# Luttinger-liquid power law of $1/T_1$ in spin-1/2 chains

**Problem.** A nucleus is coupled to one spin of a gapless spin-1/2 chain.

(a) Express its relaxation rate $1/T_1$ through local spin correlations.
(b) Find these correlations at zero temperature.
(c) Carry them to finite temperature by a conformal map.
(d) Derive the transverse and longitudinal rates.
(e) Find the temperature dependence for the Heisenberg chain.
(f) Evaluate $T_1$ for $^{14}$N in a model ladder between its critical fields.

## Premises and conventions

Spin operators are dimensionless and couplings are energies. We write $\beta=1/k_BT$, and $\mathrm B(p,q)=\Gamma(p)\Gamma(q)/\Gamma(p+q)$ is Euler's beta function.

**P1. Chain.** The chain is infinite, has spacing $a$, and is described by

$$H=J\sum_j\left(S_j^xS_{j+1}^x+S_j^yS_{j+1}^y+\Delta S_j^zS_{j+1}^z\right)-h\sum_jS_j^z, \tag{1}$$

with $J>0$ and $-1<\Delta\le1$. One reversed spin of wave number $q$ in the fully polarised state costs the energy $|h|-J\Delta+J\cos qa$, so the critical fields are $h=\pm J(1+\Delta)$. We take $h$ between them and write $m=\langle S_j^z\rangle$ and $\delta S_j^z=S_j^z-m$.

**P2. Nucleus.** The levels of the nuclear spin $I$ are eigenstates of $I^z$, with transition frequencies of order $\omega_n$ and $\hbar\omega_n\ll k_BT$. Transitions are caused by

$$H'=A_\perp\left(I^xS_0^x+I^yS_0^y\right)+A_zI^x\,\delta S_0^z . \tag{2}$$

This coupling is treated by the golden rule with the chain in equilibrium, which requires $T_1$ to be long compared with the decay time of the spin correlations.

**P3. Luttinger liquid.** The thermal energy $k_BT$ is small compared with the distance $J(1+\Delta)-|h|$ from the critical field and with $\varepsilon=\hbar u/a$, where $u$ is the velocity of the excitations. The correlations are taken to be those of the Luttinger Hamiltonian

$$H_{LL}=\frac{\hbar u}{2\pi}\int dx\left[K(\partial_x\theta)^2+\frac1K(\partial_x\phi)^2\right],\qquad[\phi(x),\partial_{x'}\theta(x')]=i\pi\delta(x-x'). \tag{3}$$

Of the bosonised spin operators we keep the terms

$$S_j^+=c_\perp(-1)^je^{-i\theta},\qquad\delta S_j^z=-\frac a\pi\partial_x\phi+c_z\cos(2\phi-2k_Fx). \tag{4}$$

Here $x=ja$ and $k_Fa=\pi(m+\frac12)$, and $c_\perp$, $c_z$ are constants. We define the exponent $\eta$ by $K\eta=1/2$.

**P4. Parameters at $h=0$.** We use the Bethe-ansatz results

$$\eta=1-\frac{\arccos\Delta}{\pi},\qquad\varepsilon=\frac{\pi J}{2}\,\frac{\sqrt{1-\Delta^2}}{\arccos\Delta}. \tag{5}$$

For $|\Delta|<1$, the amplitude in the ground-state correlation $\langle S_j^xS_0^x\rangle\simeq C_x(-1)^j|j|^{-\eta}$ is given by the Lukyanov–Zamolodchikov formula

$$C_x=\frac{e^{-Q}}{8(1-\eta)^2}\left[\frac{\Gamma\!\left(\frac{\eta}{2-2\eta}\right)}{2\sqrt\pi\,\Gamma\!\left(\frac1{2-2\eta}\right)}\right]^\eta,\qquad Q=\int_0^\infty\frac{dv}{v}\left[\frac{\sinh\eta v}{\sinh v\,\cosh[(1-\eta)v]}-\eta e^{-2v}\right]. \tag{6}$$

## (a) The rate as a local correlation function

Write (2) as $H'=\frac12(I^+b^-+I^-b^+)$ with $b^\pm=A_\perp S_0^\pm+A_z\delta S_0^z$. In the golden rule, express the energy-conserving delta function as a time integral and sum over the final states of the chain. The rate from the nuclear level $M$ to $M\pm1$ is then

$$W_{M\to M\pm1}=\frac{I(I+1)-M(M\pm1)}{4\hbar^2}\int_{-\infty}^\infty dt\,e^{i\omega t}\langle b^\pm(t)\,b^\mp(0)\rangle ,$$

where $\hbar\omega$ is the energy given to the chain. By detailed balance, the integrals for a transition and its reverse differ by the factor $e^{\beta\hbar\omega}$, which fixes the equilibrium polarisation. By P2 this factor is close to 1. We take $\omega\to0$ in the rate of approach to equilibrium, under a condition found in part (d). The two integrals then coincide, and $W_{M\to M\pm1}=W_0[I(I+1)-M(M\pm1)]$ with one constant $W_0$.

The mean rate of change of $M$ out of level $M$ is

$$W_{M\to M+1}-W_{M\to M-1}=-2W_0M .$$

Averaging over the populations shows that the deviation of $\langle I^z\rangle$ from equilibrium decays at the rate $1/T_1=2W_0$, for any $I$.

The Hamiltonian (1) conserves the total $S^z$. Hence the correlations between $S^\pm$ and $\delta S^z$ vanish, as do $\langle S^+S^+\rangle$ and $\langle S^-S^-\rangle$, and

$$\langle S_0^+(t)S_0^-(0)\rangle+\langle S_0^-(t)S_0^+(0)\rangle=4\langle S_0^x(t)S_0^x(0)\rangle .$$

Taking the mean of the two equal integrals gives

$$\frac1{T_1}=\frac{A_\perp^2}{\hbar^2}\,\mathcal S_x(0)+\frac{A_z^2}{2\hbar^2}\,\mathcal S_z(0), \tag{7}$$

where $\mathcal S_x(\omega)=\int dt\,e^{i\omega t}\langle S_0^x(t)S_0^x(0)\rangle$, and $\mathcal S_z$ is defined likewise with $\delta S_0^z$. We call the two terms $1/T_{1\perp}$ and $1/T_{1\parallel}$.

## (b) Correlations at zero temperature

Introduce the imaginary time $\tau=it$, the coordinate $y=u\tau$ and the distance $r=\sqrt{x^2+y^2}$. Integrating out $\theta$ in the path integral of (3) leaves the action, in units of $\hbar$,

$$\frac1{2\pi K}\int dx\,dy\,(\nabla\phi)^2 .$$

The propagator $G=\langle\phi(x,y)\phi(0,0)\rangle$ therefore obeys $-\nabla^2G=\pi K\,\delta(x)\delta(y)$. Since $\nabla^2\ln r=2\pi\delta(x)\delta(y)$, the solution is $G=-\frac K2\ln r+\text{const}$. The Hamiltonian (3) is unchanged by exchanging $\phi$ with $\theta$ and $K$ with $1/K$. With a short-distance cutoff $a$ it follows that

$$\langle[\phi(r)-\phi(0)]^2\rangle=K\ln\frac ra,\qquad\langle[\theta(r)-\theta(0)]^2\rangle=\frac1K\ln\frac ra .$$

A Gaussian variable $X$ of zero mean satisfies $\langle e^{iX}\rangle=e^{-\langle X^2\rangle/2}$. The correlator of $e^{i\theta}$ thus falls as $r^{-\eta}$, and that of $e^{in\phi}$ as $r^{-Kn^2/2}$. The staggered transverse correlator is

$$\langle S^x(x,\tau)S^x(0,0)\rangle=C_x(-1)^j\left(\frac ar\right)^\eta . \tag{8}$$

The gradient term of (4) contributes

$$-\frac{a^2}{\pi^2}\,\partial_x^2G=\frac{Ka^2}{2\pi^2}\,\frac{y^2-x^2}{r^4}.$$

Its cross terms with the cosine vanish, because the action is invariant under a constant shift of $\phi$. With $z=y+ix$ the longitudinal correlator is

$$\langle\delta S^z(x,\tau)\,\delta S^z(0,0)\rangle=\frac{Ka^2}{4\pi^2}\left(\frac1{z^2}+\frac1{\bar z^2}\right)+C_z\cos(2k_Fx)\left(\frac ar\right)^{1/\eta}. \tag{9}$$

The amplitudes $C_x$ and $C_z$ absorb $c_\perp$, $c_z$ and the cutoff. At the site of the nucleus, $x=0$, each contribution has the form $C\,(a/u\tau)^p$:

| Contribution | Exponent $p$ | Amplitude $C$ |
|---|---|---|
| transverse, staggered | $\eta$ | $C_x$ |
| longitudinal, $2k_F$ | $1/\eta$ | $C_z$ |
| longitudinal, uniform | $2$ | $K/2\pi^2$ |

## (c) Conformal map to finite temperature

At temperature $T$, imaginary time is periodic with period $\hbar\beta$. The coordinate $w=u\tau+ix$ then lies on a cylinder of circumference $L=\hbar u\beta$, which is mapped onto the plane by

$$z=e^{2\pi iw/L}.$$

The Gaussian action is conformally invariant, and the operators in (8) and (9) are primary fields. A primary field of weights $(d,\bar d)$ has a correlator in the plane proportional to $(z_1-z_2)^{-2d}(\bar z_1-\bar z_2)^{-2\bar d}$. On the cylinder this is multiplied by $(z_1'z_2')^d(\bar z_1'\bar z_2')^{\bar d}$, where $z'=dz/dw$. The exponential operators have $d=\bar d=p/4$, and the two gradient terms have the weights $(1,0)$ and $(0,1)$.

With $w=w_1-w_2$ we have

$$z_1'z_2'=-\left(\frac{2\pi}L\right)^2z_1z_2,\qquad(z_1-z_2)^2=-4z_1z_2\sin^2\frac{\pi w}L ,$$

and therefore

$$\frac{z_1'z_2'}{(z_1-z_2)^2}=\frac{(\pi/L)^2}{\sin^2(\pi w/L)} .$$

The map thus replaces each separation $w$ by $(L/\pi)\sin(\pi w/L)$. At $x=0$ we have $w=u\tau$, and $a/L=k_BT/\varepsilon$, so each row of the table becomes

$$F_p(\tau)=C\left[\frac{\pi k_BT/\varepsilon}{\sin(\pi\tau/\hbar\beta)}\right]^p,\qquad0<\tau<\hbar\beta . \tag{10}$$

## (d) The time integral and the rates

The real-time correlator is $F_p(it)$, with $t$ just below the real axis. It is analytic in the strip $-\hbar\beta<\operatorname{Im}t<0$ and decays exponentially for $\operatorname{Re}t\to\pm\infty$. By Cauchy's theorem the contour may be moved to $t=s-i\hbar\beta/2$ with $s$ real. On this line $|u\tau|\ge L/2\gg a$, so the long-distance forms of part (b) apply along the whole contour.

The sine in (10) becomes $\cosh(\pi s/\hbar\beta)$. With $v=\pi s/\hbar\beta$ and $\kappa=\beta\hbar\omega/\pi$, the contribution to the spectrum is

$$\mathcal S^{(p)}(\omega)=C\,\frac\hbar\varepsilon\left(\frac{\pi k_BT}\varepsilon\right)^{p-1}e^{\beta\hbar\omega/2}\int_{-\infty}^\infty\frac{e^{i\kappa v}\,dv}{\cosh^pv}.$$

Substitute $\xi=(1+\tanh v)/2$. Then $\cosh^{-2}v=4\xi(1-\xi)$, $e^{2v}=\xi/(1-\xi)$ and $dv=d\xi/[2\xi(1-\xi)]$. The integral becomes Euler's integral,

$$2^{p-1}\int_0^1\xi^{(p+i\kappa)/2-1}(1-\xi)^{(p-i\kappa)/2-1}d\xi=2^{p-1}\,\frac{\left|\Gamma\!\left(\frac{p+i\kappa}2\right)\right|^2}{\Gamma(p)},$$

which converges for every $p>0$. For $\beta\hbar\omega\ll1$ and $\kappa\ll p$ we set $\omega=0$ and obtain

$$\mathcal S^{(p)}(0)=C\,\frac\hbar\varepsilon\,\mathrm B\!\left(\frac p2,\frac p2\right)\left(\frac{2\pi k_BT}\varepsilon\right)^{p-1}. \tag{11}$$

For $0<p<1$, the reflection formula $\Gamma(p)\Gamma(1-p)=\pi/\sin\pi p$ and the same formula at $p/2$ give

$$\frac{\Gamma(1-p)}{\Gamma(1-p/2)}=\frac{\Gamma(p/2)}{\Gamma(p)}\,\frac{\sin(\pi p/2)}{\sin\pi p}=\frac{\Gamma(p/2)}{2\cos(\pi p/2)\,\Gamma(p)}.$$

Multiplying by $\Gamma(p/2)$ yields

$$\mathrm B\!\left(\frac p2,\frac p2\right)=2\cos\frac{\pi p}2\;\mathrm B\!\left(\frac p2,1-p\right). \tag{12}$$

**Transverse rate.** Insert (11) and (12) with $p=\eta<1$ into (7), and restore $\varepsilon=\hbar u/a$:

$$\boxed{\frac1{T_{1\perp}}=\frac{2A_\perp^2C_x\,a}{\hbar^2u}\,\cos\frac{\pi\eta}2\;\mathrm B\!\left(\frac\eta2,1-\eta\right)\left(\frac{2\pi k_BT\,a}{\hbar u}\right)^{\eta-1}} \tag{13}$$

**Longitudinal rate.** The other two rows of the table have $p=1/\eta$ and $p=2$. Since $\mathrm B(1,1)=1$, they give

$$\frac1{T_{1\parallel}}=\frac{A_z^2}{2\hbar\varepsilon}\left[C_z\,\mathrm B(K,K)\left(\frac{2\pi k_BT}\varepsilon\right)^{1/\eta-1}+\frac{K\,k_BT}{\pi\varepsilon}\right]. \tag{14}$$

These results hold under P1–P3 and for $\hbar\omega_n\ll\pi p\,k_BT$ for each exponent $p$ in the table, with the values of $K$, $u$, $C_x$ and $C_z$ that belong to the given field. For $K>1/2$ the transverse rate grows on cooling as $T^{\eta-1}$, while the $2k_F$ part falls as $T^{1/\eta-1}$ and the uniform part as $T$. By (5) this case includes every chain with $h=0$ and $|\Delta|<1$.

Straight lines of slope $\eta-1$ show this growth on cooling in the figure, where the transverse rate (13) is plotted against $k_BT/J$ on logarithmic axes. They belong to four chains at $h=0$, with $\eta$, $\varepsilon$ and $C_x$ taken from (5) and (6). The lines flatten as $\Delta$ approaches the Heisenberg value 1, from the slope $-2/3$ at $\Delta=-1/2$ to $-1/6$ at $\Delta=\sqrt3/2$.

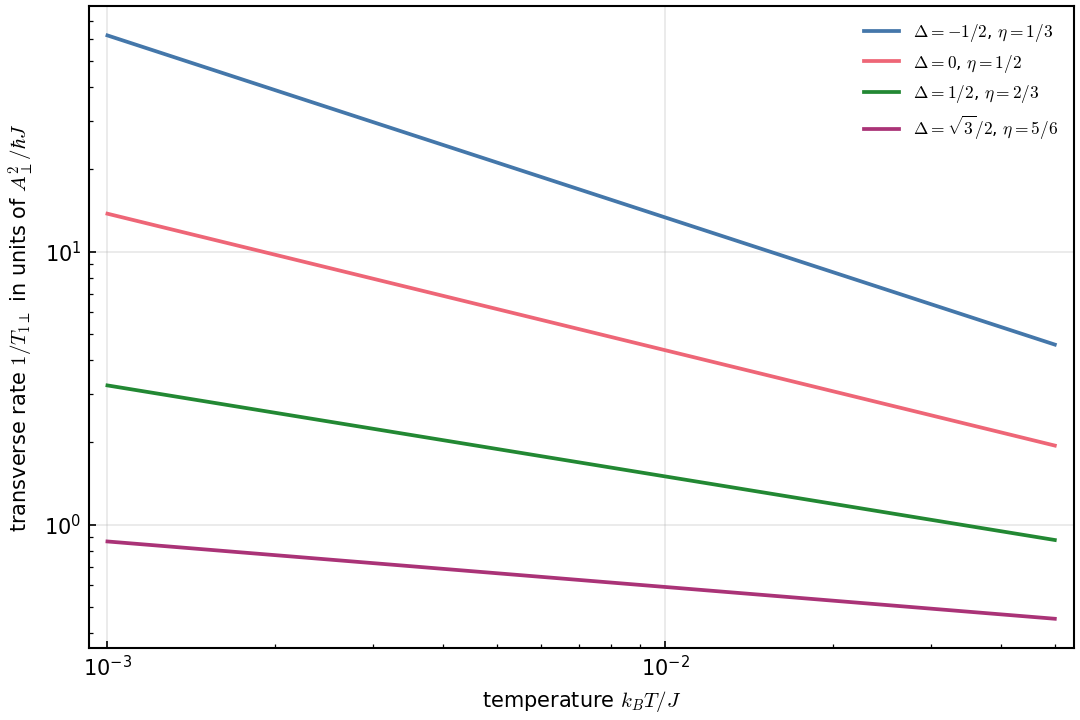

**Check at $\Delta=0$, $h=0$.** Equation (5) gives $K=1$ and $\varepsilon=J$. The Jordan–Wigner transformation turns (1) into free fermions in the half-filled band $J\cos qa$. For $j\ne0$, Wick's theorem gives

$$\langle S_j^zS_0^z\rangle=-\frac{\sin^2(\pi j/2)}{\pi^2j^2}=\frac{(-1)^j-1}{2\pi^2j^2}.$$

Comparison with (9) fixes $C_z=1/2\pi^2$, so (14) gives $1/T_{1\parallel}=A_z^2k_BT/(\pi\hbar J^2)$.

For a direct calculation, linearise the band at the Fermi points, where the density of states per site is $\rho=1/\pi J$. With the Fermi function $f$,

$$\mathcal S_z(0)=2\pi\hbar\rho^2\int f(1-f)\,dE=\frac{2\hbar k_BT}{\pi J^2}.$$

Inserting this in (7) gives the same rate.

## (e) The Heisenberg chain

At $\Delta=1$ and $h=0$, equation (5) gives $\eta=1$, $K=1/2$ and $\varepsilon=\pi J/2$. By (12), the product of the cosine and the beta function in (13) tends to $\frac12\mathrm B(\frac12,\frac12)=\pi/2$. The Hamiltonian (3) alone therefore gives a transverse rate independent of temperature.

Because $4k_Fa=2\pi$, the lattice allows an umklapp term proportional to $\cos4\phi$, which we now add to (3). By part (b) its correlator falls as $r^{-4/\eta}$, so its scaling dimension is $2/\eta$ and it is marginal at $\eta=1$. When the cutoff is raised to $ae^\ell$, its coupling $Y$ obeys $dY/d\ell=(2-2/\eta)Y$.

Write $2/\eta=2+\lambda$. We take as a further premise that spin-rotation symmetry holds the flow on the Kosterlitz–Thouless separatrix, where $\lambda$ is small, positive and proportional to $Y$. Then

$$\frac{d\lambda}{d\ell}=-\lambda^2,\qquad\lambda(\ell)=\frac{\lambda_0}{1+\lambda_0\ell}.$$

A single factor $\cos4\phi$ averages to zero under shifts of $\phi$, so it adds no first-order term to the transverse correlator. The running exponent is therefore

$$\eta(\ell)=\frac2{2+\lambda}=1-\frac\lambda2+O(\lambda^2).$$

Each step $d\ell$ multiplies the correlator by $e^{-\eta(\ell)d\ell}$. The integral in part (d) is carried by separations of order $L$, so the flow ends at $\ell_T=\ln(L/a)=\ln(J/k_BT)+\text{const}$. The term 1 in $\eta(\ell)$ reproduces (10) with $p=1$. The term $-\lambda/2$ multiplies the amplitude by

$$\exp\left(\frac12\int_0^{\ell_T}\lambda\,d\ell\right)=(1+\lambda_0\ell_T)^{1/2}.$$

The $O(\lambda^2)$ terms have a convergent integral, which we absorb in a constant amplitude $C_0$. Equations (7) and (11) then give, to leading logarithmic order,

$$\frac1{T_{1\perp}}\simeq\frac{2A_\perp^2C_0}{\hbar J}\,(1+\lambda_0\ell_T)^{1/2}\simeq\frac{2A_\perp^2C_0\sqrt{\lambda_0}}{\hbar J}\,\ln^{1/2}\frac J{k_BT}, \tag{15}$$

where the last form requires $\lambda_0\ell_T\gg1$. Spin-rotation symmetry makes $\mathcal S_z=\mathcal S_x$, so $1/T_{1\parallel}$ has the same temperature dependence.

## (f) Numerical illustration: $^{14}$N in a ladder

**Reduction to a chain.** We treat a model two-leg ladder. Its parameters are assumed, and the results are those of the model. Spins 1/2, $\mathbf s_{j,n}$, occupy the legs $n=1,2$:

$$H_{\rm lad}=J_r\sum_j\mathbf s_{j,1}\cdot\mathbf s_{j,2}+J_l\sum_{j,n}\mathbf s_{j,n}\cdot\mathbf s_{j+1,n}-g\mu_BB_0\sum_{j,n}s_{j,n}^z .$$

Both exchange constants are positive, and the $z$ axis is oriented so that the field $B_0$ favours positive $s^z$. We work to first order in $J_l/J_r$ and take $k_BT\ll J_r$.

On one rung, the singlet $(|{\uparrow\downarrow}\rangle-|{\downarrow\uparrow}\rangle)/\sqrt2$ has the energy $-3J_r/4$, and the triplet state $|{\uparrow\uparrow}\rangle$ has the energy $J_r/4-g\mu_BB_0$. They cross at $g\mu_BB_0=J_r$, where the other two states lie higher by $J_r$ and $2J_r$. We keep the crossing pair as the down and up states of a pseudospin $\mathbf S_j$. The matrix elements within this pair are those of

$$s_{j,n}^\pm=\frac{(-1)^n}{\sqrt2}S_j^\pm,\qquad s_{j,n}^z=\frac12\left(S_j^z+\frac12\right).$$

Summed over the two legs, the coupling between neighbouring rungs becomes

$$J_l\left[S_j^xS_{j+1}^x+S_j^yS_{j+1}^y+\tfrac12S_j^zS_{j+1}^z+\tfrac14\left(S_j^z+S_{j+1}^z\right)+\tfrac18\right].$$

Up to a constant, the ladder is therefore the chain (1) with

$$J=J_l,\qquad\Delta=\tfrac12,\qquad h=g\mu_BB_0-J_r-\tfrac12J_l .$$

The critical values $h=\pm3J_l/2$ give $g\mu_BB_{c1}=J_r-J_l$ and $g\mu_BB_{c2}=J_r+2J_l$.

**Parameters midway between the critical fields.** There $h=0$, and (5) gives

$$\eta=\tfrac23,\qquad K=\tfrac34,\qquad\varepsilon=\tfrac{3\sqrt3}4J_l .$$

The first term in the bracket of $Q$ in (6) reduces to $2\sinh(v/3)/\sinh v$. Malmstén's integral for $\ln\Gamma$ then gives $Q=2\ln[\Gamma(1/3)/\Gamma(2/3)]$, so

$$C_x=\frac9{8\pi^{2/3}}\left[\frac{\Gamma(2/3)}{\Gamma(1/3)}\right]^2 .$$

The $^{14}$N nucleus is modelled as a spin $I=1$ with an isotropic coupling $A\,\mathbf I\cdot\mathbf s_{0,1}$ to one spin. The part $AI^zs_{0,1}^z$ commutes with $I^z$ and causes no transitions. The remainder has the form (2) with $A_\perp=-A/\sqrt2$ and $A_z=0$. Since $2\cos(\pi/3)=1$, equation (13) becomes

$$\frac1{T_1}=\frac{A^2C_x}{2\hbar\varepsilon}\,\mathrm B\!\left(\tfrac13,\tfrac13\right)\left(\frac{2\pi k_BT}\varepsilon\right)^{-1/3}. \tag{16}$$

**Numbers.** The assumed parameters are $J_r/k_B$ = 15 K, $J_l/k_B$ = 3 K, $g$ = 2, $A/2\pi\hbar$ = 0.2 MHz and a nuclear gyromagnetic ratio $\gamma_n/2\pi$ = 3 MHz/T, with $\omega_n=\gamma_nB_0$. The temperature is 0.1 K.

| Quantity | Value |
|---|---|
| lower critical field $B_{c1}$ | 8.93 T |
| upper critical field $B_{c2}$ | 15.6 T |
| working field $B_0$ | 12.3 T |
| $\omega_n/2\pi$ | 36.8 MHz |
| $\varepsilon/k_B$ | 3.90 K |
| $C_x$ | 0.134 |
| $\mathrm B(1/3,1/3)$ | 5.30 |
| $A^2/(2\hbar\varepsilon)$ | 1.55 s$^{-1}$ |
| $(2\pi k_BT/\varepsilon)^{-1/3}$ | 1.84 |

The ratios required to be small by part (d), P2 and P3 are $\hbar\omega_n/(\pi\eta k_BT)$ = 0.00844, $\hbar\omega_n/k_BT$ = 0.0177, $k_BT/\varepsilon$ = 0.0257 and $k_BT/(3J_l/2)$ = 0.0222. By (10) the correlations decay in the time $\hbar\beta/\pi\eta$ = 3.65 × 10⁻¹¹ s, which is short compared with the $T_1$ obtained from (16), as P2 requires.

The product of the last four entries of the table is

**$1/T_1$ = 2.02 s$^{-1}$, that is, $T_1$ = 0.495 s.**

At this field the rate of the model ladder varies as $T^{-1/3}$, so halving the temperature multiplies it by $2^{1/3}$ = 1.26.